# Ionisation coefficients from the slope of the multiplication curves

A reverse-biased p⁺n junction gives two multiplication factors at each bias, one for injected electrons and one for injected holes. Their values and slopes at a single peak field fix both ionisation coefficients at that field. This guide derives the relation twice. At each **Predict** stop, write your answer before reading on.

## Conventions and the result

The n side has uniform, fully ionised donor density $N$ and permittivity $\varepsilon$. The elementary charge is $q>0$. The junction is at $x=0$ and the depletion layer ends abruptly at $x=W$ in the n side. The p⁺ side is taken as so heavily doped that its depletion width, and hence its multiplication, is zero.

$E$ denotes the magnitude of the field. Gauss's law gives

$$E(x)=E_m-\frac{qN}{\varepsilon}x,\qquad W=sE_m,\qquad s\equiv\frac{\varepsilon}{qN}.$$

The field points from n to p, so electrons drift towards $+x$ and holes towards $-x$. An electron creates on average $\alpha(E)$ pairs per unit length of drift, and a hole creates $\beta(E)$. Both are continuous functions of the local field alone.

- $M_n$ is the total current divided by the injected electron current when electrons enter at $x=0$ and no holes enter.
- $M_p$ is the total current divided by the injected hole current when holes enter at $x=W$ and no electrons enter.

Pairs arise in the layer by impact ionisation alone, the carriers do not alter the field, and both factors are finite. The result to be proved is

$$\boxed{\;\beta(E_m)=\frac{qN}{\varepsilon}\,\frac{1}{M_nM_p}\,\frac{dM_p}{dE_m},\qquad \alpha(E_m)=\beta(E_m)+\frac{qN}{\varepsilon}\,\frac{d}{dE_m}\ln\frac{M_n}{M_p}\;}$$

with $N$ held fixed in the derivatives.

## Route A: solve the continuity equations

Let $J_n$ and $J_p$ be the magnitudes of the electron and hole current densities. Each pair adds one electron moving to $+x$ and one hole moving to $-x$, so in steady state

$$\frac{dJ_n}{dx}=\alpha J_n+\beta J_p,\qquad \frac{dJ_p}{dx}=-(\alpha J_n+\beta J_p).$$

The sum $J=J_n+J_p$ is therefore independent of $x$.

**Predict.** The coefficients depend on $E$, and $E$ falls linearly with $x$. Which variable should replace $x$?

Use the field itself. Since $dx=-s\,dE$, the depletion edge is at $E=0$, the junction is at $E=E_m$, and

$$\frac{dJ_p}{dE}=s(\alpha J_n+\beta J_p)=s\alpha J-s(\alpha-\beta)J_p .$$

The peak field has left the equation and survives in the position of one boundary.

### Integrate once for both experiments

Define

$$\varphi(E)=s\int_0^{E}\bigl[\alpha(E')-\beta(E')\bigr]dE',\qquad \varphi_m\equiv\varphi(E_m).$$

Multiplication by the integrating factor $e^{\varphi}$ gives

$$\frac{d}{dE}\left(e^{\varphi}J_p\right)=s\alpha e^{\varphi}J .$$

Integration from the edge to the junction gives

$$e^{\varphi_m}J_p(E_m)-J_p(0)=J\,s\int_0^{E_m}\alpha e^{\varphi}dE. \tag{A1}$$

**Predict.** What are $J_p(0)$ and $J_p(E_m)$ when holes are injected, and what are they when electrons are injected?

*Hole injection.* No electrons enter at the junction, so $J_p(E_m)=J$. The injected current is $J_p(0)=J/M_p$. Equation (A1) becomes

$$\frac1{M_p}=e^{\varphi_m}-s\int_0^{E_m}\alpha e^{\varphi}dE. \tag{A2}$$

*Electron injection.* No holes enter at the edge, so $J_p(0)=0$. At the junction $J_n=J/M_n$, hence $J_p(E_m)=J(1-1/M_n)$. Equation (A1) becomes

$$\frac{e^{\varphi_m}}{M_n}=e^{\varphi_m}-s\int_0^{E_m}\alpha e^{\varphi}dE. \tag{A3}$$

The right sides of (A2) and (A3) are equal, so

$$\frac{M_n}{M_p}=e^{\varphi_m}. \tag{A4}$$

### Prepare the derivative

**Predict.** Equation (A2) contains $\alpha$. How can it be rewritten with $\beta$ in the integral?

Because $\varphi'=s(\alpha-\beta)$,

$$e^{\varphi_m}-1=\int_0^{E_m}\varphi'e^{\varphi}dE=s\int_0^{E_m}(\alpha-\beta)e^{\varphi}dE.$$

Substitution into (A2) gives

$$\frac1{M_p}=1-s\int_0^{E_m}\beta(E)e^{\varphi(E)}dE. \tag{A5}$$

The integrand does not contain $E_m$. Differentiating with respect to the upper limit and then using (A4),

$$\frac1{M_p^2}\frac{dM_p}{dE_m}=s\,\beta(E_m)e^{\varphi_m}=s\,\beta(E_m)\frac{M_n}{M_p}.$$

Multiplication by $M_p/(sM_n)$ gives the first boxed formula. The logarithm of (A4) is $\varphi_m$, whose derivative is $s[\alpha(E_m)-\beta(E_m)]$. This gives the second.

## Route B: add one thin slice

This route starts again from the definitions and does not solve for the currents inside the layer.

**Predict.** Let $u=W-x$ be the distance from the depletion edge. When $E_m$ rises by $dE_m$, what happens to the field as a function of $u$?

The field is $E=u/s$ before and after. The old profile stays intact, and a slice of thickness

$$\delta=s\,dE_m$$

is added at its high-field end. To first order, the coefficients in this slice are $\alpha(E_m)$ and $\beta(E_m)$, written $\alpha$ and $\beta$ below.

### What the old region does

Each ionisation adds one electron and one hole. The definitions of the factors therefore give these mean counts for the old region:

| One carrier enters | Holes leave at the high-field end | Electrons leave at the edge |
|---|---|---|
| hole, at the edge | $M_p$ | $M_p-1$ |
| electron, at the high-field end | $M_n-1$ | $M_n$ |

### One injected hole

**Predict.** One hole enters at the edge. How many additional holes leave the enlarged layer because the slice is there?

The old region sends $M_p$ holes into the slice, where they create $M_p\beta\delta$ pairs. The hole of each new pair leaves through the junction. Its electron enters the old region and causes $M_n-1$ further holes to come back. Each new pair thus contributes $1+(M_n-1)=M_n$ holes. A second ionisation in the slice contributes at order $\delta^2$. Hence

$$dM_p=\beta M_nM_p\,\delta. \tag{B1}$$

With $\delta=s\,dE_m$, this is the first boxed formula. The factor $M_n$ is the feedback from electrons born in the slice.

### One injected electron

**Predict.** One electron now enters at the junction. Which two groups of carriers ionise in the slice?

The incoming electron creates $\alpha\delta$ pairs. The $M_n-1$ holes returning from the old region create $(M_n-1)\beta\delta$ pairs. Each new pair sends an electron into the old region, and $M_n$ electrons then leave at the edge. Therefore

$$dM_n=M_n\bigl[\alpha+(M_n-1)\beta\bigr]\delta. \tag{B2}$$

Divide (B2) by $M_n$, divide (B1) by $M_p$, and subtract:

$$d\ln M_n-d\ln M_p=\bigl[\alpha+(M_n-1)\beta-M_n\beta\bigr]\delta=(\alpha-\beta)\,\delta .$$

Substitution of $\delta=s\,dE_m$ gives the second boxed formula.

## A check with a field-dependent ratio

Choose a reference field $E_1$, set $y=E/E_1$, and take the model coefficients

$$sE_1\beta=y,\qquad sE_1\alpha=y+\frac1{1+y}.$$

**Predict.** What is $e^{\varphi}$?

The difference of the scaled coefficients integrates to $\ln(1+y)$, so $e^{\varphi}=1+y$. From here on $y$ is the value at the peak field. Equations (A5) and (A4) give

$$M_p=\frac1{1-y^2/2-y^3/3},\qquad M_n=(1+y)M_p,$$

as long as the denominator is positive. Differentiation gives

$$\frac1{M_nM_p}\frac{dM_p}{dy}=\frac{y+y^2}{1+y}=y,\qquad \frac{d}{dy}\ln\frac{M_n}{M_p}=\frac1{1+y}.$$

The first expression is the scaled $\beta$ that was put in. Adding the second returns the scaled $\alpha$.

## A worked extraction

Consider a model p⁺n power diode with donor density 5 × 10¹⁶ cm⁻³ and an assumed relative permittivity of 10. Assume also

$$\beta(E)=B\left(\frac{E}{E_r}\right)^7,\qquad \alpha(E)=r\,\beta(E),$$

with assumed $B=$ 3 × 10⁴ cm⁻¹, assumed $r=$ 0.25, and reference field $E_r=$ 2 × 10⁶ V/cm. These choices define a model, so the numbers below are not data for 6H-SiC.

At $E_m=E_r$ the depletion width is 2211 nm. The total junction voltage, which is the reverse bias plus the built-in voltage, is $V=E_mW/2=$ 221.1 V.

To generate the readings, let $\ell=\int_0^W\beta\,dx$. Then

$$\ell=\frac{sBE_r}{8}\left(\frac{E_m}{E_r}\right)^8,\qquad \varphi_m=-(1-r)\ell .$$

Using the running value of this integral as the variable in (A5),

$$\frac1{M_p}=1-\frac{1-e^{-(1-r)\ell}}{1-r},\qquad M_n=M_pe^{-(1-r)\ell}.$$

The multiplication factors $M_p$ and $M_n$ are plotted against the peak field $E_m$, with the donor density fixed at 5 × 10¹⁶ cm⁻³, the relative permittivity at 10, $B$ at 3 × 10⁴ cm⁻¹, $r$ at 0.25 and $E_r$ at 2 × 10⁶ V/cm. Both curves steepen as the field rises, and $M_p$ climbs faster than $M_n$ because $\beta>\alpha$ in this model. The vertical line marks $E_m=E_r$, the field at which the values and slopes are used below.

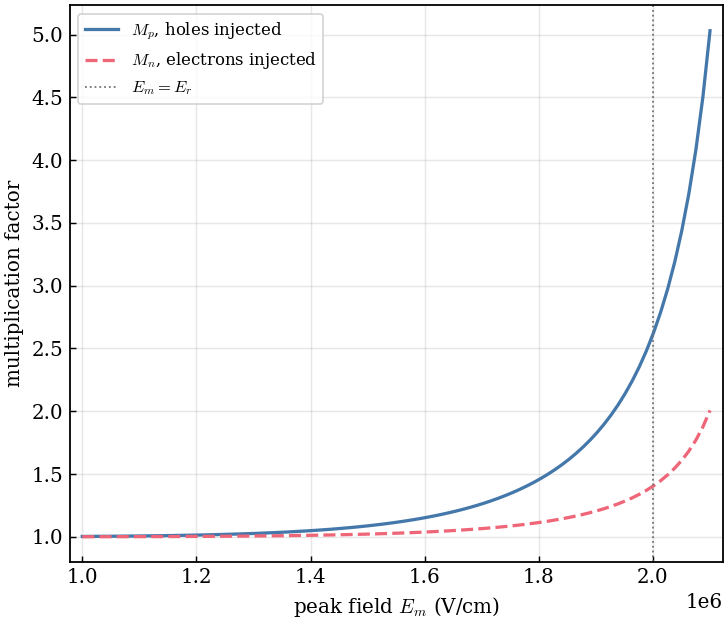

Three peak fields, spaced by $h=$ 10⁴ V/cm, give:

| $E_m$ (V/cm) | $M_n$ | $M_p$ |
|---|---|---|
| 1.99 × 10⁶ | 1.37436 | 2.49743 |
| 2.00 × 10⁶ | 1.40326 | 2.61303 |
| 2.01 × 10⁶ | 1.43530 | 2.74120 |

Now treat the table as data and forget the coefficients. Replace the derivative of $M_p$ by the centred difference

$$\frac{dM_p}{dE_m}\approx\frac{M_p(E_m+h)-M_p(E_m-h)}{2h}.$$

The first boxed formula then gives $\beta=$ 30075 cm⁻¹. The deviation from the assumed value is 0.25 %.

**Predict.** Equation (A5) is an equation for $1/M_p$. Can the extraction use that quantity directly?

Since $d(1/M_p)=-dM_p/M_p^2$, an equivalent form is

$$\beta(E_m)=-\frac{qN}{\varepsilon}\,\frac{M_p}{M_n}\,\frac{d}{dE_m}\frac1{M_p}.$$

A centred difference of $1/M_p$ gives $\beta=$ 29995 cm⁻¹, a deviation of −0.016 %. For these readings its magnitude is smaller than that of the first estimate.

The centred difference of $\ln(M_n/M_p)$, multiplied by $qN/\varepsilon$, is −22504 cm⁻¹. It is negative because $\alpha<\beta$ in this model. Adding it to the second estimate of $\beta$ gives $\alpha=$ 7491 cm⁻¹, to be compared with the assumed $rB=$ 7500 cm⁻¹.

**Predict.** If $\beta$ is wrong by $\Delta\beta$ and the logarithmic term is right, how wrong is $\alpha$?

The sum gives $\Delta\alpha=\Delta\beta$. The relative error is therefore multiplied by $\beta/\alpha$, which is 4 in this model.

## The same result with voltage as the variable

From $V=sE_m^2/2$ it follows that $dV=sE_m\,dE_m=W\,dE_m$. Since $W/s=E_m$,

$$\beta(E_m)=\frac{E_m}{M_nM_p}\frac{dM_p}{dV},\qquad \alpha(E_m)=\beta(E_m)+E_m\frac{d}{dV}\ln\frac{M_n}{M_p}.$$

With a constant built-in voltage, $dV$ equals the change of reverse bias. Doping and permittivity then enter through the value of $E_m$ assigned to each bias.

## What each route assumes

Both routes use the premises stated at the start: uniform ionised doping, an abrupt depletion edge, no multiplication in the p⁺ side, local coefficients, a field unaffected by the carriers, pure injection and finite multiplication.

| Step | Route A | Route B |
|---|---|---|
| Description of carriers | steady-state continuity equations for mean currents | mean numbers of carriers leaving a region |
| Use of linearity | linear differential equation with an integrating factor | responses to separate carriers add |
| Use of uniform doping | $dx=-s\,dE$ with constant $s$ | old field profile is unchanged and a slice is added |
| Use of continuity of $\alpha,\beta$ | derivative of an integral at its upper limit | slice coefficients tend to their values at $E_m$ |
| Use of finite multiplication | division by a nonzero injected fraction | finite response to each electron born in the slice |

Route A also yields the integral formulas (A4) and (A5), which predict $M_n$ and $M_p$ from known coefficients. Route B yields the differential equations (B1) and (B2), with $M_n=M_p=1$ at $E_m=0$, where the layer has zero width.

## Test yourself

**1. Missing feedback.** Someone replaces $M_nM_p$ by $M_p^2$ in the first boxed formula. What is extracted?

*Answer.* By (B1), the quantity found is $\beta M_n/M_p$. At the central field of the worked model, the factor $M_n/M_p$ is 0.537.

**2. Reversed junction.** The lightly doped side is now p-type with acceptor density $N$, and the other side is n⁺. What replaces the boxed result?

*Answer.* The new slice lies where electrons leave and injected holes enter. Exchanging the roles of electrons and holes in Route B gives

$$\alpha(E_m)=\frac{qN}{\varepsilon}\frac1{M_nM_p}\frac{dM_n}{dE_m},\qquad \beta(E_m)=\alpha(E_m)+\frac{qN}{\varepsilon}\frac{d}{dE_m}\ln\frac{M_p}{M_n}.$$